Bulge law of a long rectangular membrane: limits and scaling

1. Premises and the law

A homogeneous, isotropic, linearly elastic film of thickness t ≪ a spans −a ≤ y ≤ a between rigid supports and is infinitely long. Unloaded, it is flat and carries a transverse tensile stress s₀. A uniform static pressure difference p produces the deflection u(y), with centre value w = u(0). Strains are small. Pressure adds no lengthwise strain, so the transverse modulus is M = E/(1 − ν²), where E is Young's modulus and ν is Poisson's ratio.

First take small slopes and no bending stiffness. In-plane equilibrium makes the transverse stress σ uniform, and normal equilibrium reads σt u″ = −p. With u(±a) = 0,

u = w(1 − y²/a²),   p = 2σtw/a².

The supports do not move, so the added strain ε is the mean of u′²/2 over the width, ε = 2w²/(3a²). Inserting σ = s₀ + Mε gives

p = 2s₀tw/a² + 4Etw³/[3(1 − ν²)a⁴].   (1)

2. Dimensional analysis

The six quantities w, a, t, p, s₀ and M contain two independent dimensions, length and stress. They form four groups: w/a, t/a, s₀/M and p/M. Without bending, thickness enters through the products s₀t and Mt, which leaves three: w/a, s₀/M and pa/(Mt). In (1) these combine into two. Define

w_c = a√[3s₀/(2M)],   p_c = 2s₀tw_c/a² = √6 (t/a) s₀^(3/2)/M^(1/2).

With W = w/w_c and P = p/p_c,

P = W + W³,   σ = s₀(1 + W²).   (2)

The right side of the first equation increases monotonically, so there is one real root. The identity sinh 3φ = 3 sinh φ + 4 sinh³φ gives it as

W = (2/√3) sinh[(1/3) arsinh(3√3 P/2)].   (3)

Since P ∝ p a M^(1/2)/(t s₀^(3/2)), raising p, a or M, or lowering t or s₀, moves the membrane towards large P.

3. Small and large load

Small P: residual stress dominates. Iterating W = P − W³ gives W = P − P³ + 3P⁵ − …, that is,

w ≈ w₀[1 − (w₀/w_c)²],   w₀ = pa²/(2s₀t).   (4)

The leading term is independent of M. The correction reduces the deflection, because stretching raises the tension.

Large P: stretching dominates. Put W = P^(1/3) + η in (2). The leading balance is 3P^(2/3)η + P^(1/3) = 0, so η = −1/(3P^(1/3)) and

w ≈ w∞[1 − w_c²/(3w∞²)],   w∞ = [3pa⁴/(4Mt)]^(1/3).   (5)

The leading term is independent of s₀, and the correction is linear in s₀.

Crossover. The two terms of (1) are equal at w = w_c, where p = 2p_c and σ = 2s₀. The logarithmic slope

d ln p/d ln w = (1 + 3W²)/(1 + W²)

rises from 1 to 3 and equals 2 at this point. The crossover deflection w_c does not depend on thickness.

4. Small and large bending stiffness

Restore the flexural rigidity D = Mt³/12 and clamp the edges, u = u′ = 0 at y = ±a. With σ now the stress averaged over the thickness, equilibrium reads D u⁗ − σt u″ = p. Introduce ξ = y/a and

k = a√(σt/D) = (a/t)√(12σ/M).

The even solution that meets the edge conditions is

u = [pa²/(σt)] [(1 − ξ²)/2 − (cosh k − cosh kξ)/(k sinh k)].

Its centre value and the mean of u′²/2 are

w = pa²f/(2σt),   f = 1 − (2/k) tanh(k/2),   (6)

ε = 2(w/a)² J/f²,   (7)

where

J = ∫₀¹ (ξ − sinh kξ/sinh k)² dξ = 1/3 − 3 coth k/(2k) + 2/k² − 1/(2 sinh²k).

Large k: membrane with edge layers. The hyperbolic term of the slope decays within a distance a/k of each edge. To first order in 1/k, f = 1 − 2/k and J = (1/3)[1 − 9/(2k)], so that

ε = (2/3)(w/a)²[1 − 1/(2k)].

Substitution in (6) gives

P ≈ W(1 + 2/k) + W³[1 + 3/(2k)].

To this order k can be evaluated with the membrane stress from (2):

k = k₀√(1 + W²) = √[8(w_c² + w²)]/t,   k₀ = √8 w_c/t.   (8)

At given w, bending therefore raises the pressure by the fraction

δ_b = (2 + 3W²/2)/[k(1 + W²)].   (9)

This correction is of first order in t, although D is of third order, because it is set by the width a/k of the edge layers.

Small k: plate. Expansion gives f = (k²/12)(1 − k²/10 + …), hence p ≈ (24Dw/a⁴)(1 + k²/10). The profile tends to w(1 − ξ²)², for which ε = (64/105)(w/a)². Using this strain in k² gives

p ≈ (2Mt³w/a⁴)[1 + (6/5) s₀a²/(Mt²) + (128/175)(w/t)²].   (10)

The expansion requires both corrections to be small. In this regime the scale of deflection for nonlinearity is t instead of w_c.

Crossover. The membrane asymptote pa²/(2σt) and the plate asymptote pa⁴/(24D) coincide at k² = 12. There the deflection (6) is 0.458 times either of them. At small load σ = s₀, so the crossover can be written as a thickness, a half-width or a stress:

t* = a√(s₀/M),   a* = t√(M/s₀),   s* = M(t/a)².

Membrane behaviour at small load requires t ≪ t*, or equivalently a ≫ a* or s₀ ≫ s*.

5. Finite slope

Drop bending again, let the pressure act normal to the deflected film, and put x = w/a. Take the tension per unit length to be t(s₀ + Mε), with t the unloaded thickness and ε the relative increase of arc length. Uniform tension and pressure give a circular arc of radius r = (a² + w²)/(2w) and half-angle 2 arctan x. The pressure is the tension divided by r:

p = 2tx(s₀ + Mε)/[a(1 + x²)],

ε = (1 + x²)(arctan x)/x − 1 = 2x²/3 − 2x⁴/15 + ….

Expanding each term to relative order x² gives

P ≈ W(1 − x²) + W³(1 − 6x²/5).

At given w, the pressure changes by the fraction

δ_s = −x²(1 + 6W²/5)/(1 + W²).   (11)

The term −Wx² is itself cubic in w. It changes the cubic coefficient of (1) by the fraction −3s₀/(2M), which is small by the premise of small strain. The parameter x has no large regime within that premise, since x = 1 is a semicircle with ε = π/2 − 1.

6. Range of validity

By (8), the conditions k ≫ 1, x ≪ 1 and s₀/M ≪ 1 combine into

t ≪ √(w_c² + w²) ≪ a.

Law (1) thus holds down to zero load if w_c ≫ t. For a film without residual stress it holds in the window t ≪ w ≪ a.

The corrections (9) and (11) have opposite signs. They cancel at first order where

(2 + 3W²/2)/k = x²(1 + 6W²/5).   (12)

If this happens at W ≫ 1, then k ≈ √8 w/t and (12) reduces to x³ = 5t/(8√2 a). Bending is the larger correction below this deflection and finite slope above it.

7. Numbers

Take an isotropic model film standing for a 3C silicon carbide membrane, with the assumed parameters E = 400 GPa, ν = 0.2 and s₀ = 200 MPa. The half-width is a = 500 µm and the thickness is t = 0.3 µm. All results below belong to this model.

The modulus is M = 417 GPa, and the scales are w_c = 13.4 µm and p_c = 6.44 kPa. The crossover from residual stress to stretching lies at 12.9 kPa.

The bending parameter at zero load is k₀ = 126. Changing one quantity at a time, the plate crossover lies at t* = 11.0 µm, a* = 13.7 µm or s* = 0.150 MPa.

Equations (2), (3), (9) and (11) give:

p (kPa) | P | w (µm) | σ (MPa) | δ_b (%) | δ_s (%)
1 | 0.155 | 2.04 | 205 | 1.6 | −0.0017
10 | 1.55 | 11.8 | 354 | 1.1 | −0.060
100 | 15.5 | 31.7 | 1315 | 0.49 | −0.47

At the lowest pressure, the linear law gives w₀ = 2.08 µm, and (4) corrects it to 2.03 µm. At the highest, the cubic law gives w∞ = 33.5 µm, and (5) corrects it to 31.7 µm.

The centre deflection w from (3) is plotted against pressure on logarithmic axes, together with the limits w₀ ∝ p and w∞ ∝ p^(1/3), for the model film with a = 500 µm, t = 0.3 µm, s₀ = 200 MPa and M = 417 GPa. It lies below both limits, approaching w₀ at small load and w∞ at large load. The two straight lines intersect at p_c and w_c = 13.4 µm, whereas the full law reaches this deflection only at the crossover pressure 2p_c = 12.9 kPa.

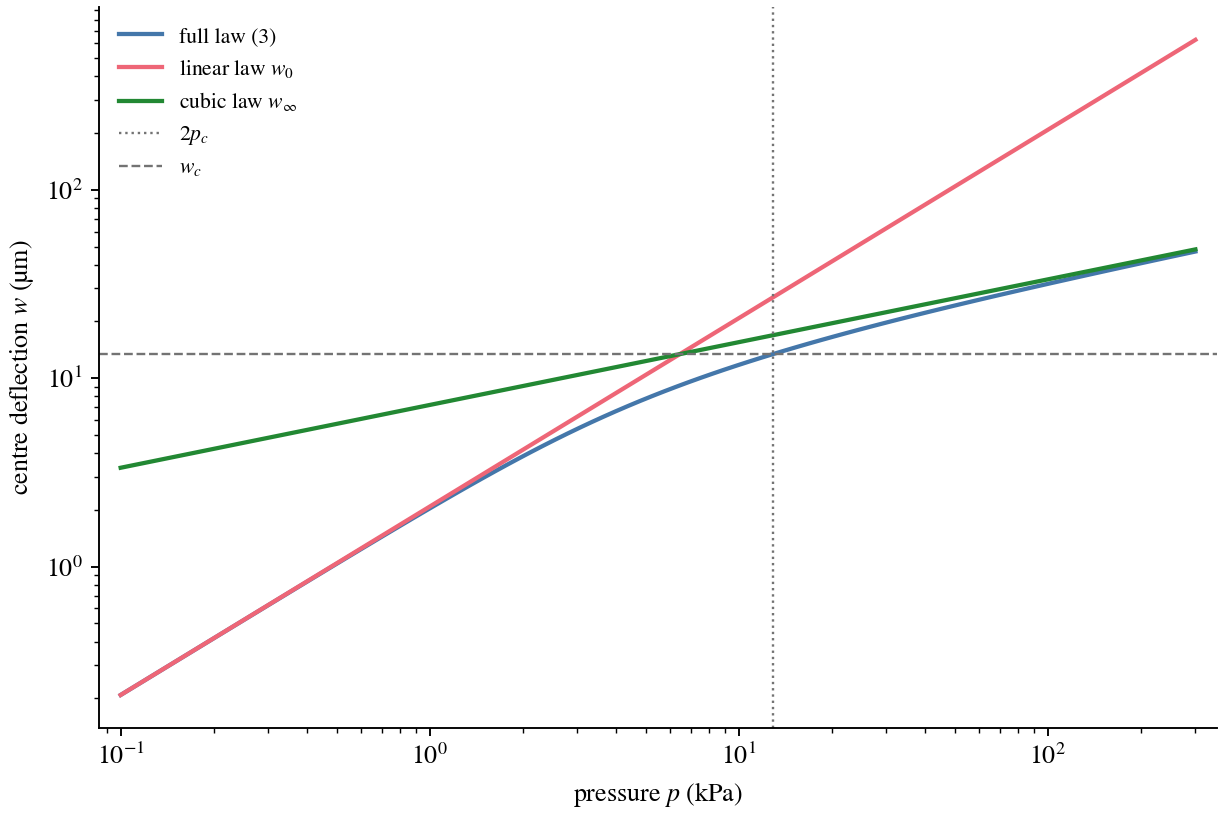

The largest correction in the table is δ_b at the lowest pressure, 1.6 %. By (12) the two corrections cancel at w = 32.0 µm. At vanishing load the bending correction remains: by (6), a residual stress deduced from the initial slope of (1) exceeds s₀ by the fraction 1/f(k₀) − 1, which is 1.6 %.